# Isolation gained by adding a shunt switch

**The statement.** A series device in its off state, with capacitance $C_{\rm off}$, is followed by a shunt device in its on state, with resistance $R_p$. The pair sits between a source and a load of real impedance $Z_0$. For $\omega C_{\rm off}Z_0\ll1$,

$$|S_{21}|\simeq 2\omega C_{\rm off}\,\frac{Z_0R_p}{Z_0+R_p},$$

and the shunt device improves the isolation by the voltage factor $1+Z_0/R_p$. The notes below derive both claims.

## Note 1. What is assumed

- Signals are small and sinusoidal, with time factor $e^{j\omega t}$, and phasors are rms values.
- The off series device is a capacitor $C_{\rm off}$ between the input node and the output node.
- The on shunt device is a resistor $R_p$ from the output node to an ideal ground.
- The elements are lumped, and no other path couples input to output.
- The comparison switch has the same $C_{\rm off}$, the same source and the same load, but no shunt device.

Isolation as a voltage ratio means $1/|S_{21}|$. In decibels it is $-20\log_{10}|S_{21}|$, a positive number when the switch blocks.

## Note 2. Why $S_{21}$ is twice a voltage ratio

Let the source have open-circuit voltage $V_s$ and internal impedance $Z_0$. Port currents $I_1$ and $I_2$ are counted into the network. The incident wave at port 1 and the outgoing wave at port 2 are

$$a_1=\frac{V_1+Z_0I_1}{2\sqrt{Z_0}},\qquad b_2=\frac{V_2-Z_0I_2}{2\sqrt{Z_0}} .$$

The source obeys $V_s=V_1+Z_0I_1$, so $a_1=V_s/(2\sqrt{Z_0})$. The load obeys $V_2=-Z_0I_2$. This makes the incident wave at port 2 vanish and gives $b_2=V_2/\sqrt{Z_0}$. Hence

$$S_{21}=\frac{b_2}{a_1}=\frac{2V_2}{V_s}.$$

The factor 2 arises because $a_1$ refers to the voltage $V_s/2$ that a matched load would receive, while the circuit equations contain $V_s$.

## Note 3. The transmission before any approximation

At the output node, $R_p$ and the load are in parallel. Write

$$R_\parallel=\frac{Z_0R_p}{Z_0+R_p}.$$

One current $I$ flows through the source impedance, the capacitor and $R_\parallel$ in turn:

$$I=\frac{V_s}{Z_0+R_\parallel+1/(j\omega C_{\rm off})}
=\frac{j\omega C_{\rm off}V_s}{1+j\omega C_{\rm off}(Z_0+R_\parallel)} .$$

The output voltage is $V_2=IR_\parallel$. With Note 2,

$$S_{21}=\frac{2j\omega C_{\rm off}R_\parallel}{1+j\omega C_{\rm off}(Z_0+R_\parallel)} .$$

Two dimensionless quantities shorten the rest:

$$x=\omega C_{\rm off}Z_0,\qquad r=\frac{R_\parallel}{Z_0}=\frac{R_p}{Z_0+R_p},\qquad 0<r<1 .$$

In these terms

$$S_{21}=\frac{2jxr}{1+jx(1+r)},\qquad |S_{21}|=\frac{2xr}{\sqrt{1+x^2(1+r)^2}} .$$

The modulus follows because the numerator has modulus $2xr$ and the denominator has real part 1 and imaginary part $x(1+r)$.

## Note 4. Which quantity has to be small

The square root can be replaced by 1 when $x(1+r)\ll1$. Since $0<r<1$, this quantity lies between $x$ and $2x$. The requirement is therefore equivalent to $x\ll1$, that is, $\omega C_{\rm off}Z_0\ll1$. No separate condition on $\omega C_{\rm off}R_p$ is needed: a large $R_p$ is bypassed by the load, and $R_\parallel$ stays below $Z_0$.

The error can be bounded. For $u\ge0$ the function $1/\sqrt{1+u}$ is convex and lies on or above its tangent $1-u/2$. With $u=x^2(1+r)^2<4x^2$,

$$1-2x^2<\frac{|S_{21}|}{2xr}<1 .$$

The leading form $2xr$ thus overstates the leakage, by less than the fraction $2x^2$ of itself. Restoring the circuit quantities gives the first claim:

$$|S_{21}|\simeq2xr=2\omega C_{\rm off}\frac{Z_0R_p}{Z_0+R_p}.$$

## Note 5. Where the factor $1+Z_0/R_p$ comes from

The comparison switch is the limit $R_p\to\infty$, for which $r\to1$:

$$|S_{21}^{(0)}|=\frac{2x}{\sqrt{1+4x^2}}\simeq2\omega C_{\rm off}Z_0 .$$

Let $G$ be the ratio of the two leakages, which is also the improvement in isolation:

$$G=\frac{|S_{21}^{(0)}|}{|S_{21}|}
=\frac1r\sqrt{\frac{1+x^2(1+r)^2}{1+4x^2}} .$$

For $x\to0$ the square root tends to 1, and

$$G\to\frac1r=\frac{Z_0+R_p}{R_p}=1+\frac{Z_0}{R_p}.$$

This is the second claim. Both leakages are proportional to $\omega$ at leading order, so the frequency cancels from their ratio, and so does $C_{\rm off}$.

The first correction shows the direction of the error. Expanding the square root to order $x^2$ gives

$$G\simeq\left(1+\frac{Z_0}{R_p}\right)\left[1-\frac{x^2}{2}\bigl(4-(1+r)^2\bigr)\right]
=\left(1+\frac{Z_0}{R_p}\right)\left[1-\frac{x^2}{2}(1-r)(3+r)\right].$$

The bracket is below 1 because $r<1$. The leading form therefore slightly overstates the improvement when $x$ is small but finite. The reason is visible in the denominators: the factor $\sqrt{1+4x^2}$ lowers the leakage of the comparison switch more than $\sqrt{1+x^2(1+r)^2}$ lowers that of the series-shunt switch.

## Note 6. The same factor from a current divider

At leading order in $x$, the current in Note 3 is $I\simeq j\omega C_{\rm off}V_s$. It contains neither $R_p$ nor the load. The off capacitor then acts as a current source, and the shunt device leaves its current unchanged.

Without the shunt device, all of $I$ enters the load. With it, the load receives the fraction

$$\frac{R_p}{Z_0+R_p}=r .$$

The load current and the load voltage both fall by the factor $1/r=1+Z_0/R_p$. The 1 in this expression is the current that continues into the load, and $Z_0/R_p$ is the current diverted to ground, both measured in units of the load current.

## Note 7. Why separate isolations in decibels do not add

Consider the shunt device alone, with the series device replaced by a direct connection. The output voltage is $V_sR_\parallel/(Z_0+R_\parallel)$, so

$$|S_{21}^{\rm sh}|=\frac{2r}{1+r}=\frac{2R_p}{Z_0+2R_p},\qquad
\frac1{|S_{21}^{\rm sh}|}=1+\frac{Z_0}{2R_p}.$$

Here $Z_0/2$ stands where the series-shunt switch has $Z_0$. Thévenin's theorem explains the difference. If a node has open-circuit voltage $V_T$ and internal impedance $Z_T$, connecting $R_p$ to ground changes its voltage to $V_TR_p/(Z_T+R_p)$. The node voltage is divided by $1+Z_T/R_p$.

For the shunt device alone, source and load are in parallel and $Z_T=Z_0/2$. Behind the off capacitor,

$$Z_T=\frac{Z_0\,[Z_0+1/(j\omega C_{\rm off})]}{2Z_0+1/(j\omega C_{\rm off})}
=Z_0\,\frac{1+jx}{1+2jx}\;\to\;Z_0\quad(x\to0).$$

The capacitor disconnects the source resistance from the node, and the load resistance remains. The modulus $|1+Z_T/R_p|$ with this full $Z_T$ reproduces $G$ of Note 5.

The shunt device thus contributes more behind the off capacitor than it does alone. At leading order the surplus factor is

$$\frac{1+Z_0/R_p}{1+Z_0/(2R_p)}=\frac{2(Z_0+R_p)}{Z_0+2R_p}.$$

It lies between 1 and 2 and tends to 2, or 6.0 dB, as $R_p/Z_0\to0$.

## Note 8. Why the power ratio is the square

The available source power is $P_{\rm av}=|V_s|^2/(4Z_0)$. The power accepted by the network and its load is $|I|^2R_\parallel$, since the capacitor dissipates none. With the current from Note 3,

$$\frac{P_{\rm acc}}{P_{\rm av}}=\frac{4x^2r}{1+x^2(1+r)^2}.$$

The load and $R_p$ have the same voltage and divide this power in proportion to their conductances. The load receives

$$\frac{1/Z_0}{1/Z_0+1/R_p}=r$$

of the accepted power. Multiplication gives $4x^2r^2/[1+x^2(1+r)^2]=|S_{21}|^2$, in agreement with Note 3.

Two effects therefore multiply. At leading order the shunt device lowers the accepted power by the factor $r$, because the same current flows through a smaller resistance. It also passes the fraction $r$ of that power to the load. The load power falls by $r^2$, and the improvement in decibels is

$$20\log_{10}\left(1+\frac{Z_0}{R_p}\right).$$

## Note 9. Why the order of the two devices does not matter

Place the shunt device on the source side of the capacitor. The source and $R_p$ together have open-circuit voltage $rV_s$ and internal resistance $rZ_0$. The load voltage is

$$V_2=\frac{rV_s\,Z_0}{Z_0+rZ_0+1/(j\omega C_{\rm off})}
=\frac{jxr\,V_s}{1+jx(1+r)} .$$

Twice this voltage divided by $V_s$ is the $S_{21}$ of Note 3. The isolation and the improvement are unchanged. In this arrangement the shunt device lowers the voltage that drives the capacitor, whereas on the load side it diverts the current that the capacitor delivers.

## Note 10. Reading the result as a requirement on $R_p$

Suppose that the leading-order improvement must equal a chosen factor $g>1$. Solving $g=1+Z_0/R_p$ gives

$$R_p=\frac{Z_0}{g-1}.$$

The same leading-order leakage would follow without a shunt device if $C_{\rm off}$ were divided by $g$, since the comparison leakage is proportional to $C_{\rm off}$.

## Note 11. A model AlGaN/GaN switch at 12 GHz

Take a model AlGaN/GaN series-shunt switch with an assumed reference impedance $Z_0=$ 50 Ω, an assumed off capacitance $C_{\rm off}=$ 20 fF and an assumed shunt on-resistance $R_p=$ 10 Ω. The results belong to this model.

The small parameter is

$$x=2\pi fC_{\rm off}Z_0=0.0754,$$

which is below one tenth. The divider fraction is $r=$ 0.167. The formulas of Notes 3 to 5 give:

| Quantity | Leading order | Complete expression |
|---|---:|---:|
| Isolation, series device alone | 16.4 dB | 16.5 dB |
| Isolation, series and shunt devices | 32.0 dB | 32.0 dB |
| Improvement as a voltage factor | 6 | 5.96 |
| Improvement in decibels | 15.6 dB | 15.5 dB |

The complete improvement factor is 0.74 percent below $1+Z_0/R_p$, and the correction term of Note 5 gives 0.75 percent. The shunt device alone would provide 10.9 dB. Behind the off capacitor it adds 15.5 dB, because its node then sees an impedance close to $Z_0$ instead of $Z_0/2$.

The two leading-order lines keep a constant separation, while the complete curves rise above them at high frequency and draw closer together. Plotted is the isolation against frequency for the series device alone and for the series-shunt pair, with $Z_0=$ 50 Ω, $C_{\rm off}=$ 20 fF and $R_p=$ 10 Ω held fixed.

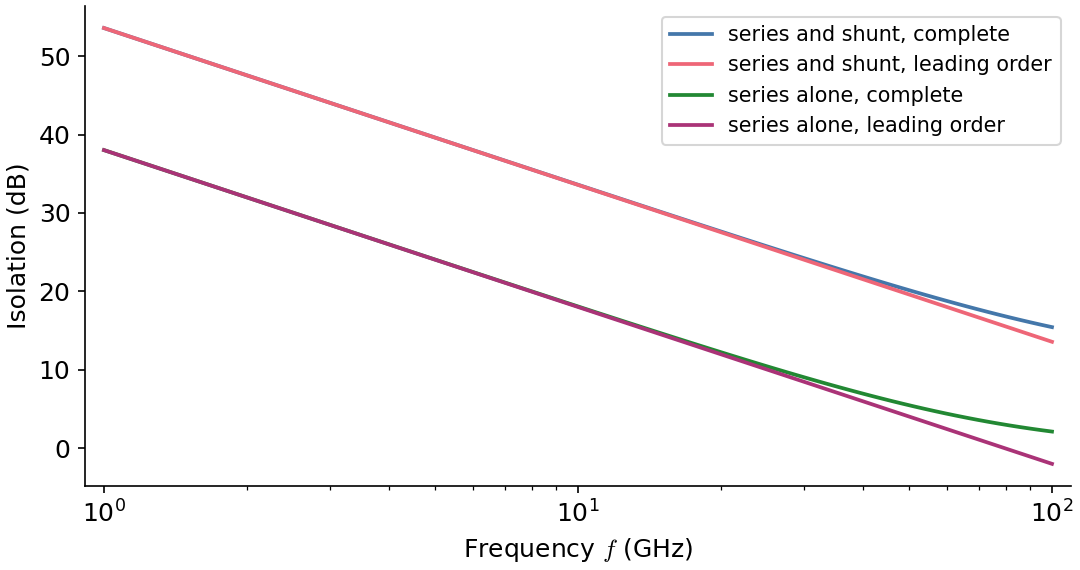

